# Telescoping cancellation of dipoles in oxide multilayers

## Conventions and statement

A stack of $N$ oxide layers lies between a substrate at $z=0$ and a gate at $z=L$, both treated as ideal conductors. Layer $i$, counted from the substrate, consists of oxide $M_i$ and has thickness $t_i$ and permittivity $\varepsilon_i=\kappa_i\varepsilon_0$ along $z$. The oxides are linear dielectrics without fixed or mobile charge.

An interface with oxide $A$ below and oxide $B$ above carries a neutral double layer. Its step $D(A,B)$ is the electrostatic potential $\phi$ just above the interface minus the potential just below it, and is taken to be independent of bias. The central premise is the **difference form**

$$D(A,B)=f(B)-f(A), \tag{1}$$

where $f$ is a voltage assigned to each oxide, independent of its thickness, position and neighbors.

At the outer faces of the oxide stack we set $\phi(0)=0$ and $\phi(L)=U=V-V_0$. Here $V$ is the gate voltage relative to the substrate. The offset $V_0$ collects the work-function difference and the contact steps at the outer faces, and is taken to be fixed by the electrodes and the oxides that touch them.

The flat-band voltage $V_{FB}$ is the gate voltage at which the substrate carries no charge. Under these premises the dipole shift is

$$V_{FB}-V_0=f(M_N)-f(M_1). \tag{2}$$

All inserted layers cancel, and a stack that begins and ends with the same oxide has no net dipole shift.

## Route 1: Gauss's law and induction

### One interface

Represent a double layer by a sheet of charge $-\sigma$ per area and a sheet $+\sigma$ a distance $d$ above it, in a medium of permittivity $\varepsilon_d$. The pair produces a field $E_z=-\sigma/\varepsilon_d$ between the sheets and no field outside them. Crossing it upward raises the potential by

$$D=\frac{\sigma d}{\varepsilon_d}.$$

A positive step therefore has its positive charge on the gate side. We let $d$ tend to zero at fixed $D$. Because the pair is neutral, the electric displacement has the same value on both sides of it.

### The whole stack

Let the gate carry charge $Q$ per area. By Gauss's law the $z$ component of the displacement is $-Q$ in every layer, and the substrate carries $-Q$. The potential in layer $i$ thus has slope $Q/\varepsilon_i$. Adding the layer drops and the interface steps gives

$$U=Q\sum_{i=1}^{N}\frac{t_i}{\varepsilon_i}+S_N,\qquad S_N=\sum_{i=1}^{N-1}D(M_i,M_{i+1}).$$

Solving for the charge,

$$Q=C\,(V-V_0-S_N),\qquad \frac1C=\sum_{i=1}^{N}\frac{t_i}{\varepsilon_i}. \tag{3}$$

Setting $Q=0$ yields $V_{FB}-V_0=S_N$. Each step enters with unit weight, whatever its depth in the stack.

### The sum

We show by induction that $S_N=f(M_N)-f(M_1)$. A single layer has no internal interface, so $S_1=0$, as the formula requires. Suppose that the formula holds for $n$ layers. One more layer adds one interface, and Eq. (1) gives

$$S_{n+1}=\big[f(M_n)-f(M_1)\big]+\big[f(M_{n+1})-f(M_n)\big]=f(M_{n+1})-f(M_1).$$

The formula therefore holds for every $N$, which proves Eq. (2). Each inner oxide contributes $+f$ at its lower face and $-f$ at its upper face.

## Route 2: Minimizing a field energy

### The dipoles as a polarization field

This route treats the dielectric as one three-dimensional body and makes no sum over interfaces. The permittivity $\varepsilon(\mathbf r)$ is a positive scalar. The interfaces may be rough, and inner oxides may form islands.

Define a field $F(\mathbf r)$ that equals $f(A)$ inside oxide $A$ and passes continuously from one value to the next through thin transition zones. It has the constant value $f_b$ on the substrate and the constant value $f_t$ on the gate. Write $\Delta f=f_t-f_b$.

The dipoles are represented by a built-in polarization $\mathbf P_0=\varepsilon\nabla F$, so that the displacement is

$$\vec{\mathcal D}=-\varepsilon\nabla\phi+\mathbf P_0=-\varepsilon\nabla(\phi-F).$$

At zero displacement $\nabla\phi=\nabla F$. The potential then changes by $f(B)-f(A)$ across a zone from $A$ to $B$, in agreement with Eq. (1).

### The variational problem

Consider the functional

$$W[\phi]=\frac12\int\varepsilon\,|\nabla(\phi-F)|^2\,d^3r,$$

with $\phi=0$ on the substrate and $\phi=U$ on the gate. Let $\eta$ be a variation that vanishes on both electrodes, and let $\mathbf n$ be the outward normal of the dielectric. The divergence theorem gives the first-order change

$$\delta W=\int\eta\,\nabla\cdot\vec{\mathcal D}\,d^3r-\int_{\text{sides}}\eta\,\vec{\mathcal D}\cdot\mathbf n\,dA.$$

A stationary $W$ thus means $\nabla\cdot\vec{\mathcal D}=0$ inside and no flux through the side walls, which we adopt as the lateral boundary condition.

Let $w(\mathbf r)$ be the potential per volt of the same structure without dipoles. It obeys $\nabla\cdot(\varepsilon\nabla w)=0$, has no flux through the sides, and equals 0 on the substrate and 1 on the gate. The capacitance of the structure is

$$K=\int_{\text{gate}}\varepsilon\,\mathbf n\cdot\nabla w\,dA=\int\varepsilon\,|\nabla w|^2\,d^3r>0.$$

Any potential with the required electrode values can be written as

$$\phi=F-f_b+(U-\Delta f)\,w+\eta,$$

with $\eta=0$ on both electrodes. On substitution into $W$, the cross term contains $\int\varepsilon\nabla w\cdot\nabla\eta\,d^3r$. Integration by parts shows that this vanishes, because of the equation for $w$ and the boundary conditions. What remains is

$$W=\frac12K(U-\Delta f)^2+\frac12\int\varepsilon\,|\nabla\eta|^2\,d^3r.$$

### The minimum

The last term is positive unless $\eta$ is constant, and the electrode conditions make that constant zero. The unique minimum is therefore

$$\phi=F-f_b+(U-\Delta f)\,w. \tag{4}$$

The total gate charge follows from the displacement at the gate:

$$q=-\int_{\text{gate}}\vec{\mathcal D}\cdot\mathbf n\,dA=K\,(V-V_0-\Delta f). \tag{5}$$

The substrate carries $-q$, which vanishes at $V_{FB}-V_0=f_t-f_b$. With $f_b=f(M_1)$ and $f_t=f(M_N)$, this is Eq. (2). The interior values of $F$ do not appear in Eq. (5).

For a planar stack with sharp interfaces, $w=C\int_0^z dz'/\varepsilon(z')$ and $K$ equals $C$ times the area. Equation (5) then reduces to Eq. (3).

## Example: SiO₂/Al₂O₃/SiO₂

Take a planar model stack with thicknesses of 1.5 nm, 2 nm and 3 nm, counted from the substrate. The Al₂O₃ is taken as corundum with its $c$ axis along $z$, for which the compiled static dielectric constant is $\kappa_a$ = 11.614 (Stokey 2021). For SiO₂ we use an assumed $\kappa_s$ = 4. The step $D_0=f(\mathrm{Al_2O_3})-f(\mathrm{SiO_2})$ has an assumed value of 0.4 V. The numbers below belong to this model.

The lower interface contributes $+D_0$ and the upper one $-D_0$, so $V_{FB}=V_0$. The inserted layer still changes the capacitance. The equivalent oxide thickness is

$$t_{eq}=\frac{\kappa_s\varepsilon_0}{C}=t_1+\frac{\kappa_s}{\kappa_a}t_2+t_3,$$

which is 5.19 nm, against 4.50 nm without the Al₂O₃. The potential has slope $U/t_{eq}$ in the SiO₂ and $\kappa_sU/(\kappa_at_{eq})$ in the Al₂O₃. These slopes and the two steps give the following profile.

| Position | $\phi$ at flat band (V) | $\phi$ at $U$ = 1 V (V) |
|---|---|---|
| Substrate face | 0 | 0 |
| Just below the lower interface | 0 | 0.289 |
| Just above the lower interface | 0.400 | 0.689 |
| Just below the upper interface | 0.400 | 0.822 |
| Just above the upper interface | 0 | 0.422 |
| Gate face | 0 | 1.000 |

The dipoles cancel at the terminals but remain present inside. By Eq. (4) with $\Delta f=0$, they raise the potential throughout the Al₂O₃ by $D_0$ at every bias and leave the field within each layer unchanged. The potential energy of an electron in that layer is lowered by 0.40 eV relative to the same stack without dipoles.

Compared with the same stack without dipoles, the potential $\phi(z)$ plotted for $U$ = 1 V is higher by $D_0$ = 0.4 V in the Al₂O₃, between $z$ = 1.5 nm and 3.5 nm, and identical in both SiO₂ layers. At flat band the slopes vanish and only the two opposite steps remain, so the potential returns to zero before it reaches the gate.

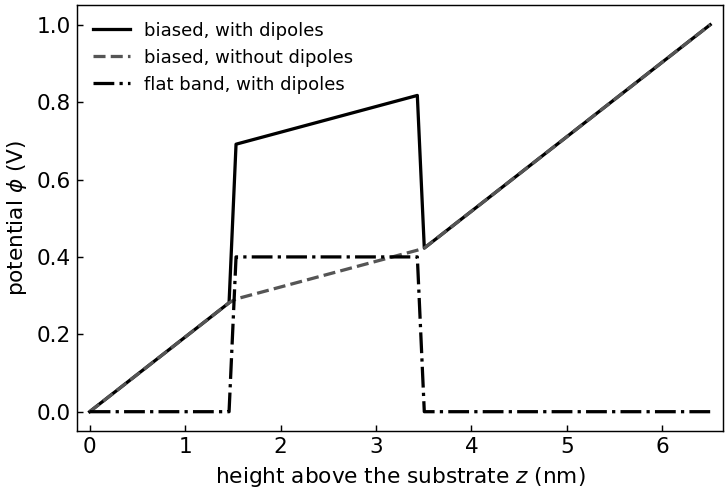

Removing the upper SiO₂ leaves a dipole shift of $+D_0$, measured from the $V_0$ of a gate in contact with Al₂O₃.

## What each route assumes

Both routes assume linear dielectrics, neutral and bias-independent double layers, no other charge in the oxides, and an offset $V_0$ unaffected by the inner layers. They differ as follows.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Geometry | Planar, laterally uniform layers | Any inner geometry, with one oxide touching each electrode |
| Interfaces | Sharp steps | Continuous transition zones |
| Permittivity | Constant within each layer | Any positive scalar function of position |
| Dipole law | Eq. (1) for each pair of adjacent layers | $\mathbf P_0/\varepsilon$ is the gradient of a single-valued $F$ |
| Where that law enters | In the induction, after Eq. (3) | In the functional, from the start |

Route 2 asks less of the geometry and more of the dipoles, since it requires the same step for every orientation of an interface. Route 1 gives Eq. (3) for arbitrary steps, so it also determines the shift when Eq. (1) is dropped.

### The difference form is necessary

Suppose that each step depends on the ordered pair of oxides and on nothing else, and that every stack beginning and ending with a reference oxide $R$ has zero shift. The stacks $R/A/R$ and $R/A/B/R$ give

$$D(A,R)=-D(R,A),\qquad D(R,A)+D(A,B)+D(B,R)=0.$$

Define $f(A)=D(R,A)$ and $f(R)=0$. The first relation, applied to $B$, turns the second into Eq. (1). Cancellation in all such stacks is therefore equivalent to the difference form.

### A sandwich tests a weaker condition

The stack $A/B/A$ has zero shift whenever $D(B,A)=-D(A,B)$. This antisymmetry does not imply Eq. (1). As a counterexample, assign a number $g$ to each oxide and let $D(A,B)=k(g_B-g_A)^3$, with $k$ a nonzero voltage. Every sandwich cancels, but the stack $A/B/X/A$ has the shift

$$3k\,(g_B-g_A)(g_X-g_B)(g_A-g_X),$$

which is nonzero for three distinct values of $g$.

Antisymmetry is itself lost if the magnitude of the step depends on which of the two oxides lies underneath. If the upper step in the example is $-rD_0$, Eq. (3) gives a shift of $(1-r)D_0$. For an assumed $r$ = 0.8, this is 80 mV.

### Neutrality is a separate premise

Add a fixed sheet of charge $\sigma_f$ per area at height $z_f$ in a planar stack. At flat band the displacement vanishes below the sheet, and Gauss's law gives the potential a slope $-\sigma_f/\varepsilon$ above it. Hence

$$V_{FB}-V_0=S_N-\sigma_f\int_{z_f}^{L}\frac{dz}{\varepsilon(z)}.$$

An assumed density of 10¹² cm⁻² positive elementary charges at the lower interface of the example shifts $V_{FB}$ by −167 mV, although $S_N=0$. The charge term varies linearly with the thickness of each layer above the sheet, whereas the dipole term of Eq. (2) is independent of every thickness.